\section*{Compression and pumping speed of a drag channel}

\textbf{Student:} A Siegbahn stage has a smooth disc spinning over a fixed plate with spiral grooves. How does a wall that moves sideways produce a pressure ratio?

\textbf{Lecturer:} Unroll one groove into a straight channel of width $b$, depth $h$ and length $L$. The disc closes the open side. Let $x$ run from the inlet to the outlet, and let $U$ be the component of the disc velocity along $x$, taken as constant for now. The premises are these.
\begin{itemize}
\item The flow is molecular: molecules collide with walls and not with each other.
\item Walls and gas share one temperature $T$, and the gas is ideal, so $p=nk_BT$.
\item Reflection is diffuse: a molecule leaves a wall with a mean tangential velocity equal to that of the wall.
\item At each $x$ the molecules have a Maxwell distribution displaced by a drift velocity $w$ along the channel. Density and $w$ are uniform over the cross-section.
\item The channel is long, so end effects are left out, and no gas leaks through the gap between disc and ribs.
\end{itemize}

\textbf{Student:} Why should molecules arriving at the disc carry the average drift $w$? They have just left other walls.

\textbf{Lecturer:} That is the content of the fourth premise, and it fixes the numerical coefficients below. In a displaced Maxwell distribution the velocity along $x$ is independent of the velocity normal to the wall. The arrivals therefore have mean $x$-velocity $w$, and their rate per unit area is
\begin{equation}
\Gamma=\frac{n\bar v}{4},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}},
\label{eq:flux}
\end{equation}
where $m$ is the molecular mass and $\bar v$ the mean thermal speed.

\textbf{Student:} Then the disc gives each molecule a push of $m(U-w)$ on average?

\textbf{Lecturer:} Yes. A molecule arrives with $mw$ and leaves with $mU$. The disc has width $b$, so per unit length it supplies momentum at the rate $\Gamma m(U-w)b$. The three fixed walls have total width $b+2h$ and remove momentum at the rate $\Gamma mw(b+2h)$. The pressure gradient contributes $-bh\,dp/dx$. In steady state the sum is zero:
\begin{equation}
-bh\frac{dp}{dx}+\frac{nm\bar v}{4}\left[bU-2(b+h)w\right]=0 .
\label{eq:force}
\end{equation}

\textbf{Student:} You have dropped the momentum that the drifting gas itself carries along the channel.

\textbf{Lecturer:} That term adds $nmw^2$ to $p$ inside the derivative. Without leaks $nw$ is constant, hence
\begin{equation}
\frac{d}{dx}\left(nmw^2\right)=-mw^2\frac{dn}{dx}=-\frac{mw^2}{k_BT}\frac{dp}{dx}.
\label{eq:inertia}
\end{equation}
It changes the coefficient of $dp/dx$ by the fraction $mw^2/k_BT$. So the last premise is $mw^2\ll k_BT$, which we shall check at the inlet of the example. At zero net flow $w=0$ and the term vanishes.

Now solve equation~\eqref{eq:force} for the drift:
\begin{equation}
w=\frac{bU}{2(b+h)}-\frac{2bh}{(b+h)\,nm\bar v}\frac{dp}{dx}.
\label{eq:drift}
\end{equation}
The throughput is $Q=p\,bh\,w$. It equals $k_BT$ times the number of molecules passing per second, so it is the same at every $x$. Multiply equation~\eqref{eq:drift} by $p\,bh$ and use $p/(nm)=k_BT/m=\pi\bar v^2/8$:
\begin{equation}
Q=S_0\,p-c\,\frac{dp}{dx},
\label{eq:Q}
\end{equation}
\begin{equation}
S_0=\frac{Ub^2h}{2(b+h)},\qquad c=\frac{\pi\bar v\,b^2h^2}{4(b+h)} .
\label{eq:coeff}
\end{equation}
The first term is gas dragged forward, the second is gas driven back down the pressure gradient.

\textbf{Student:} I would have guessed $S_0=Ubh$, the whole cross-section moving with the disc.

\textbf{Lecturer:} The fixed walls hold the gas back. For $b\gg h$ the two broad walls have equal area, the drift without a gradient is $U/2$, and $S_0$ tends to $Ubh/2$. At finite width the side walls add drag, which is the factor $b/(b+h)$.

\textbf{Student:} So a wider groove must also give a higher pressure ratio.

\textbf{Lecturer:} Test that with a closed inlet. Setting $Q=0$ in equation~\eqref{eq:Q} gives $dp/p=(S_0/c)\,dx$. Integrating from $0$ to $L$, with $K_0$ the ratio of outlet to inlet pressure at zero flow, we get
\begin{equation}
K_0=\exp\left(\frac{S_0L}{c}\right).
\label{eq:K0}
\end{equation}
In the ratio $S_0/c$ the factor $b^2/(b+h)$ cancels:
\begin{equation}
\ln K_0=\frac{2}{\pi}\,\frac{U}{\bar v}\,\frac{L}{h}
=\frac{UL}{h}\sqrt{\frac{m}{2\pi k_BT}} .
\label{eq:lnK0}
\end{equation}
Under these premises width raises the pumping speed but leaves $K_0$ unchanged.

\textbf{Student:} And the molecular mass enters through $\bar v$ alone?

\textbf{Lecturer:} Yes, $S_0$ does not contain it. At fixed $U$, $T$ and geometry, $\ln K_0$ is proportional to $\sqrt m$, and so to the square root of the molar mass. Four times the mass doubles $\ln K_0$, which squares $K_0$.

\textbf{Student:} A pump with a closed inlet pumps nothing. What happens with flow?

\textbf{Lecturer:} Let $p_1$ be the inlet pressure, $K=p(L)/p_1$ the actual compression, and $S=Q/p_1$ the pumping speed at the inlet. Equation~\eqref{eq:Q} is linear with constant coefficients. The constant $Q/S_0$ is a particular solution, and the homogeneous solution is an exponential. Matching $p(0)=p_1$ gives
\begin{equation}
p(x)=\frac{Q}{S_0}+\left(p_1-\frac{Q}{S_0}\right)\exp\left(\frac{S_0x}{c}\right).
\label{eq:profile}
\end{equation}
At $x=L$ the exponential is $K_0$. Dividing by $p_1$ yields
\begin{equation}
K=\frac{S}{S_0}+\left(1-\frac{S}{S_0}\right)K_0 ,
\label{eq:outlet}
\end{equation}
and solving for $S$,
\begin{equation}
S=S_0\,\frac{K_0-K}{K_0-1}.
\label{eq:S}
\end{equation}
At $K=1$ the speed is $S_0$, at $K=K_0$ it is zero, and between them it falls on a straight line in $K$.

\textbf{Student:} Then a longer channel is no help to the speed, since $S_0$ has no $L$ in it.

\textbf{Lecturer:} At $K=1$ that is right. At a fixed $K>1$, differentiate equation~\eqref{eq:S}:
\begin{equation}
\frac{\partial S}{\partial K_0}=S_0\,\frac{K-1}{(K_0-1)^2}>0 .
\label{eq:slope}
\end{equation}
A longer channel has a larger $K_0$, so it pumps faster against the same compression.

\textbf{Student:} My main objection is the constant $U$. A disc moves faster at its rim than near its hub.

\textbf{Lecturer:} Then let $U$, and with it $S_0$, depend on $x$, keeping $b$, $h$ and hence $c$ constant. The force balance is local, so equation~\eqref{eq:Q} still holds at each $x$. Define
\begin{equation}
\lambda(x)=\int_0^x\frac{S_0(x')}{c}\,dx',\qquad
J=\int_0^L e^{-\lambda(x)}\,dx .
\label{eq:lambda}
\end{equation}
Multiplying equation~\eqref{eq:Q} by $e^{-\lambda}/c$ turns it into
\begin{equation}
\frac{d}{dx}\left(p\,e^{-\lambda}\right)=-\frac{Q}{c}\,e^{-\lambda}.
\label{eq:factor}
\end{equation}
For $Q=0$ this gives $K_0=e^{\lambda(L)}$. With flow, integrate from $0$ to $L$ and divide by $p_1$: $K/K_0-1=-SJ/c$. Therefore
\begin{equation}
S=\frac{c}{J}\left(1-\frac{K}{K_0}\right)=S_1\,\frac{K_0-K}{K_0-1},\qquad
S_1=\frac{c}{J}\left(1-\frac{1}{K_0}\right).
\label{eq:S1}
\end{equation}
The straight line survives. Its value at $K=1$ is now $S_1$. For constant $U$ the integral is $J=(c/S_0)(1-1/K_0)$, and $S_1$ returns to $S_0$.

\textbf{Student:} What is $\lambda$ for a spiral?

\textbf{Lecturer:} Take a groove that makes a constant angle $\alpha$ with the direction of rotation and runs from an outer radius $r_o$, the inlet, to an inner radius $r_i$, the outlet. The disc turns with angular frequency $\omega$, in the sense that drags gas inward. We keep the unrolled, straight-channel force balance. A step $dx$ reduces the radius by $\sin\alpha\,dx$, so
\begin{equation}
L=\frac{r_o-r_i}{\sin\alpha},\qquad
U(x)=\omega\cos\alpha\,(r_o-x\sin\alpha).
\label{eq:spiral}
\end{equation}
With $S_0/c=2U/(\pi\bar vh)$ from equation~\eqref{eq:coeff},
\begin{equation}
\lambda(x)=\frac{2\omega\cos\alpha}{\pi\bar vh}\left(r_ox-\frac{x^2\sin\alpha}{2}\right).
\label{eq:lamspiral}
\end{equation}
At $x=L$ the bracket equals $L(r_i+r_o)/2$. Equation~\eqref{eq:lnK0} thus gives the zero-flow compression of the spiral if $U$ is replaced by its value at the mean radius,
\begin{equation}
\bar U=\omega\cos\alpha\,\frac{r_i+r_o}{2}.
\label{eq:Ubar}
\end{equation}

\textbf{Student:} Let us put oxygen through it.

\textbf{Lecturer:} Take O$_2$ with $m=32$ amu at $T=300$ K, and one groove with $b=20$ mm, $h=5$ mm, $r_o=80$ mm, $r_i=50$ mm and $\alpha=20^\circ$. The disc makes 400 revolutions per second. The pressures are taken low enough for molecular flow along the whole groove.

The mean thermal speed is $\bar v=446$ m/s, the mean drag velocity is $\bar U=154$ m/s, and the groove is $L=87.7$ mm long. Equation~\eqref{eq:lnK0} gives
\begin{equation}
\ln K_0=3.85,\qquad K_0=46.9.
\label{eq:numK0}
\end{equation}

\textbf{Student:} And the speed, if the next stage holds the outlet at 10 times the inlet pressure?

\textbf{Lecturer:} Equation~\eqref{eq:coeff} with $\bar U$ would give $S_0=6.14$ L/s. The integral with equation~\eqref{eq:lamspiral} gives $J=19.8$ mm and $S_1=6.91$ L/s, which is larger: here the inlet lies at the fast rim. To check the inertia premise, the inlet drift is $w=S/(bh)=55.6$ m/s, for which $mw^2/k_BT=0.040$, less than one tenth. At $K=10$ equation~\eqref{eq:S1} then gives the pumping speed of the groove for oxygen,
\begin{equation}
S=S_1\,\frac{K_0-K}{K_0-1}=5.56\ \mathrm{L/s}.
\label{eq:final}
\end{equation}

The pumping speed $S$ of this groove is plotted against the compression $K$ for oxygen and for gases of 16.0 and 44.0 amu, with the same dimensions, 300 K and 400 revolutions per second. The three lines start at nearly the same speed at $K=1$, but the lighter the gas, the more steeply its line falls, because its $K_0$ is smaller.

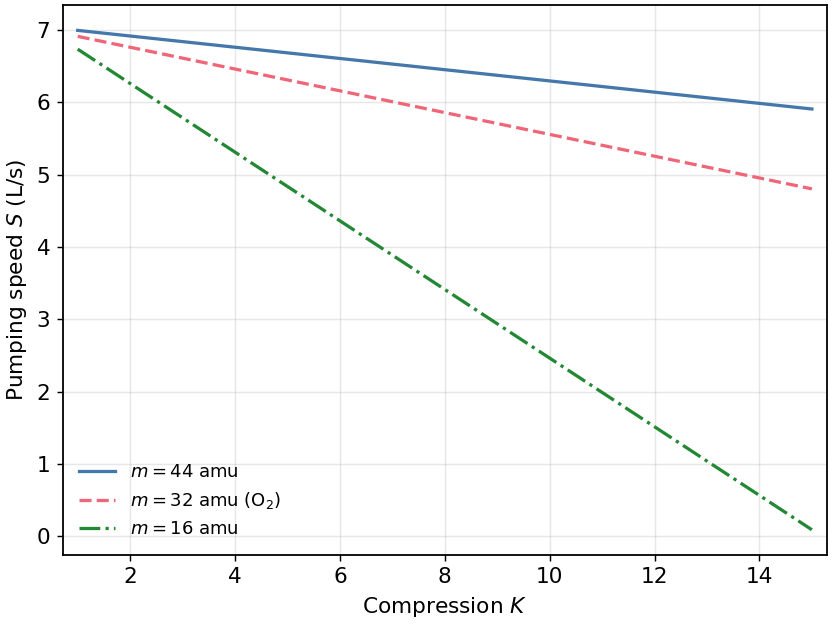

